Why does the Li–Nunes–Vanderbilt functional have a minimum, and what does its curvature say about a carbon sheet?

I am minimising Ω(L) = Tr[(3L² − 2L³)(H − μ)] over Hermitian matrices L for graphite-like carbon. A cubic has no lowest value, so I don't see why the ground state should be a minimum. I would also like to work backwards from Ω to the Hamiltonian.

The model is one honeycomb layer with one orthonormal orbital per atom, hopping −t between nearest neighbours, and site energies e₀ + Δ and e₀ − Δ on the two sublattices. I don't know t, Δ or the offset m = μ − e₀. I have two periodic supercells of N × N unit cells, N = 7 and N = 22. Both use the same μ, and in both the ground-state projector P holds half of the states.

These readings are made up for the exercise and rounded to the last digit shown. The Hessian is taken at P, with the norm ‖D‖² = Tr D² for a displacement D.

• Largest Hessian eigenvalue, both cells: λ_max = 51.574 eV
• Smallest Hessian eigenvalue, small cell: λ_min = 3.043 eV
• Smallest Hessian eigenvalue, large cell: λ_min = 0.552 eV
• Rise of Ω per atom from P to P + I/2 (I is the identity), small cell: ω₊ = 3.3352 eV
• Rise of Ω per atom from P to P − I/2, small cell: ω₋ = 3.1493 eV

Is λ_min simply the gap? Can I tell whether the infinite sheet has a gap at all? And what happens to conjugate gradients as the cell grows?

Answer

The ground state is a strict local minimum of a function that is unbounded below. The Hessian there has two families of eigenvalues, and the gap belongs to just one of them. Your two cells turn out to take λ_min from different families, so the Hessian has to come first.

1. Expansion about the projector

Take a finite orthonormal basis, count one spin direction, and let every element of L vary, with no truncation. Put h = H − μ, with eigenvalues h_p = e_p − μ. Suppose that there are levels on both sides of μ and none at μ. In the eigenbasis of H the projector P is diagonal, with n_p = 1 for occupied levels (h_p < 0, label v) and n_p = 0 for empty ones (h_p > 0, label c).

Write L = P + D. Using P² = P,

3L² − 2L³ = P + (PD + DP − 2PDP) + (3D² − 2PD² − 2D²P − 2DPD) − 2D³.

Since h is diagonal, the trace with h picks out diagonal elements. Those of the first bracket are 2n_p(1 − n_p)D_pp = 0, so Ω is stationary at P. The second bracket contributes

Ω₂ = Σ_pq h_p (3 − 4n_p − 2n_q) |D_pq|².

The factor in parentheses is −3 if both levels are occupied and +3 if both are empty. It is −1 for p occupied and q empty, and +1 for the reverse. Combining the terms pq and qp gives

Ω(P + D) − Ω(P) = Ω₂ − 2 Tr(hD³),   (1)

Ω₂ = Σ_vc (e_c − e_v)|D_vc|² + (3/2) Σ′_pq |e_p + e_q − 2μ| |D_pq|².   (2)

The primed sum runs over ordered pairs that are both occupied or both empty, including p = q. Nothing has been dropped from (1), and every coefficient in (2) is positive.

The Hessian eigenvalues are defined by Ω₂ = ½ Σ_pq λ_pq |D_pq|². Each occupied–empty pair appears twice in this sum, so

λ_vc = e_c − e_v between the blocks,
λ_pq = 3|h_p + h_q| within a block.

Let E_g be the gap between the highest occupied and lowest empty level, and W the full width of the spectrum. Let h_min and h_max be the smallest and largest |h_p|. Since W ≤ 2h_max,

λ_min = min(E_g, 6h_min),   λ_max = 6h_max.   (3)

Their ratio is the condition number κ = λ_max/λ_min.

2. A local minimum without a lower bound

The cubic term obeys |Tr(hD³)| ≤ h_max‖D‖³. With (1) and (3),

Ω(P + D) − Ω(P) ≥ ‖D‖² (λ_min/2 − λ_max‖D‖/3).

This is positive for 0 < ‖D‖ < 3/(2κ), which proves the strict local minimum.

Now change a single diagonal element, D_cc = x. Then Ω rises by h_c(3x² − 2x³). It passes a barrier of height h_c at x = 1 and falls to −∞ as x grows, so there is no global minimum.

Along any line L + xD the change of Ω is a polynomial b₁x + b₂x² + b₃x³. For b₂ > 0 and b₂² > 3b₁b₃, its local minimum lies at

x = −b₁/(b₂ + √(b₂² − 3b₁b₃)),

so a line search amounts to finding three coefficients.

For the quadratic part Ω₂, the Chebyshev bound for conjugate gradients applies. After n steps without rounding errors, the error measured by √Ω₂ is at most 2[(√κ − 1)/(√κ + 1)]ⁿ times its initial value. Since ln[(√κ + 1)/(√κ − 1)] ≥ 2/√κ, a reduction by a factor τ is guaranteed once

n ≥ (√κ/2) ln(2/τ).   (4)

With μ at midgap, λ_min = E_g and W/2 ≤ h_max < W, so κ lies between 3W/E_g and 6W/E_g. The sufficient number of steps then scales as √(W/E_g).

3. What the sheet predicts for your readings

Choose t > 0 and Δ ≥ 0. The Bloch Hamiltonian is a 2 × 2 matrix with diagonal elements e₀ ± Δ and off-diagonal elements −tf and −tf*, where

f = 1 + exp(iθ₁) + exp(iθ₂).

The supercell allows phases θ₁ and θ₂ that are multiples of 2π/N. The levels are e₀ ± E, with E = √(Δ² + t²|f|²). Because f vanishes at θ₁ = −θ₂ = 2π/3, the infinite sheet has the gap 2Δ.

Both of your cells have N = 3j + 1 with integer j, so their grids miss this zero. They contain the point θ₁ = −θ₂ = 2π(N − 1)/(3N), where f takes the value

f_N = 1 + 2 cos[2π(N − 1)/(3N)].

A search over the two grids shows that this is the smallest |f| on each: 0.55496 for the small cell and 0.16917 for the large one. With graphite's lattice constant of 2.461 Å (compiled value, listed by Wikipedia), the cells have edges of 1.72 nm and 5.41 nm.

The largest |f| is 3, at θ₁ = θ₂ = 0, which lies on both grids. The extreme values of E are therefore

E_N = √(Δ² + t²f_N²),   E_top = √(Δ² + 9t²).   (5)

Half filling means |m| < E_N. Then E_g = 2E_N, h_min = E_N − |m| and h_max = E_top + |m|, and (3) becomes

λ_min = min[2E_N, 6(E_N − |m|)],   λ_max = 6(E_top + |m|).   (6)

So λ_min is the gap of the cell if |m| ≤ 2E_N/3. Otherwise it is six times the distance from μ to the nearest level.

For your last two readings put D = xI in (1) and (2). The rise is 3x² Σ|h_p| − 2x³ Tr h. Per atom, Tr h is −m and Σ|h_p| is ⟨E⟩, the average of E over the grid. At x = ±1/2 this gives

ω± = (3/4)⟨E⟩ ± m/4.   (7)

4. Inversion

The difference of the two rises isolates the cubic term:

m = 2(ω₊ − ω₋) = 0.3718 eV.

The largest eigenvalue then gives

E_top = λ_max/6 − |m| = 8.2239 eV.

Both branches of λ_min in (6) increase with E_N, so the inverse is unique:

E_N = max(λ_min/2, λ_min/6 + |m|).

For the small cell the candidates are 1.5215 eV and 0.8790 eV. The first is larger, so there λ_min is the gap. For the large cell they are 0.2760 eV and 0.4638 eV. Here the second is larger, and the gap of that cell is 0.928 eV, well above its λ_min.

The squares of (5) are linear in t² and Δ², with the solution

t² = (E_top² − E_N²)/(9 − f_N²),
Δ² = (9E_N² − f_N²E_top²)/(9 − f_N²).   (8)

The large cell gives

t = 2.7413 eV,   Δ² = 52 meV².

Had you read its λ_min as the gap, (8) would have returned Δ² = −0.139 eV², which no real Δ can produce.

Two pieces of data have not entered these values and serve as checks. The parameters predict λ_min = 3.0426 eV for the small cell, against your 3.043 eV. Through (7) they predict ω₊ + ω₋ = 6.48445 eV, against your 6.4845 eV. Both agree within the rounding of the readings.

5. How the errors carry through

Take rounding as the sole error. Each eigenvalue is then off by at most ε = 0.0005 eV, and each ω by at most η = 0.00005 eV. Write d for a signed error and δ for its bound. For m > 0, on the branch of the large cell,

dm = 2(dω₊ − dω₋),
dE_top = dλ_max/6 − dm,
dE_N = dλ_min/6 + dm.

Thus δm = 4η = 2 × 10⁻⁴ eV, and both energies are uncertain by

u = ε/6 + 4η = 0.283 meV.

The two rises account for 71 percent of u. These errors are too small to change the sign of m or the choice of branch in either cell.

Differentiating (8) gives

dt = (E_top dE_top − E_N dE_N)/[t(9 − f_N²)],
d(Δ²) = (18E_N dE_N − 2f_N²E_top dE_top)/(9 − f_N²).

An error in m moves E_N and E_top in opposite directions. They enter both formulas with opposite signs, so the two effects add. To first order the worst cases are

δt = (E_top + E_N)u/[t(9 − f_N²)] = 0.10 meV,
δ(Δ²) = 2(9E_N + f_N²E_top)u/(9 − f_N²) = 279 meV².

The hopping is well determined. But Δ² is a difference of nearly equal terms and is smaller than its own error bound, so the nominal gap 2Δ = 14 meV is not a detection.

What you do get is an upper limit. In (8), Δ² increases with E_N and decreases with E_top. Inserting E_N + u and E_top − u gives

0 ≤ 2Δ ≤ 36.4 meV.

The lower end is compatible with all your data. Setting Δ = 0 in (6) for the large cell gives t = (λ_max + λ_min)/[6(3 + f_N)] = 2.7413 eV and m = λ_max/6 − 3t = 0.3717 eV. This gapless model reproduces all five readings within their rounding.

For a gapless sheet E_N = tf_N and E_top = 3t, so the error bound reduces to δ(Δ²) = 6tf_N u/(3 − f_N). The resolution for the gap, 2√δ(Δ²), therefore goes as √u. Two more decimals in every reading buy one more decimal in the gap.

6. Consequences for larger cells

Your readings give κ = 16.9 for the small cell and κ = 93.4 for the large one. For τ = 10⁻⁶, (4) guarantees convergence of the quadratic problem in 30 and 71 steps. Moving μ to e₀ makes κ = 3E_top/E_N, which for the large cell is 53.2 and lowers the count to 53 steps.

If you keep the present μ, the half-filled state stops being a minimum as the cell grows. At N = 28 the inferred parameters put a level of the upper band at 0.363 eV above e₀, which is below μ. The half-filled projector is still stationary. But the curvature 6h_c for filling that level is negative, so the projector is now a saddle point.

At what cell size does λ_min stop being the gap? The plot shows the two branches of (6), of which λ_min is the lower, for the inferred t and Δ and the fixed offset m = 0.3718 eV, drawn as smooth curves through the sizes N = 3j + 1. They cross near N = 18, between your two cells, and beyond that λ_min falls far below the gap on its way to zero, which it reaches just short of N = 28.

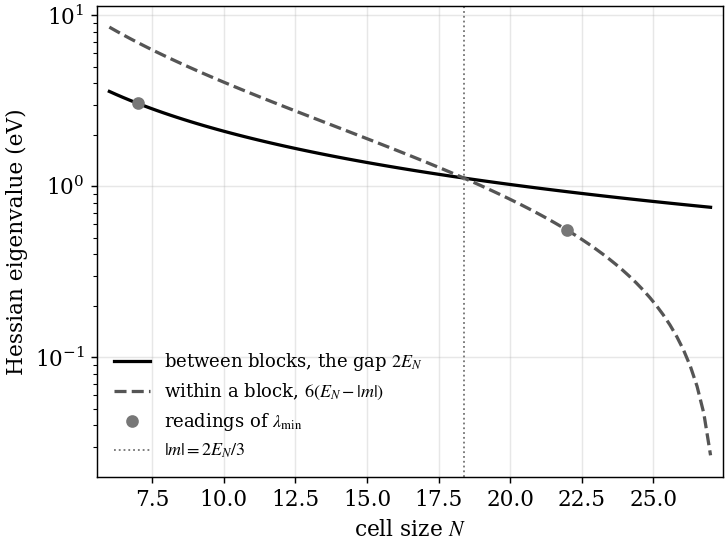

With μ = e₀, the behaviour at large N depends on Δ. If Δ > 0, then κ ≤ 3E_top/Δ for every N, and the count (4) has a ceiling independent of size. Your data put that ceiling on κ at about 1400 or higher.

If Δ = 0 and N = 3j + 1, then κ ≥ 9/f_N. Since Nf_N tends to 2π/√3, this lower bound grows as 9√3 N/(2π). The step count (4) then grows at least as √N, the fourth root of the number of atoms, while the radius 3/(2κ) within which the minimum was proved shrinks to zero.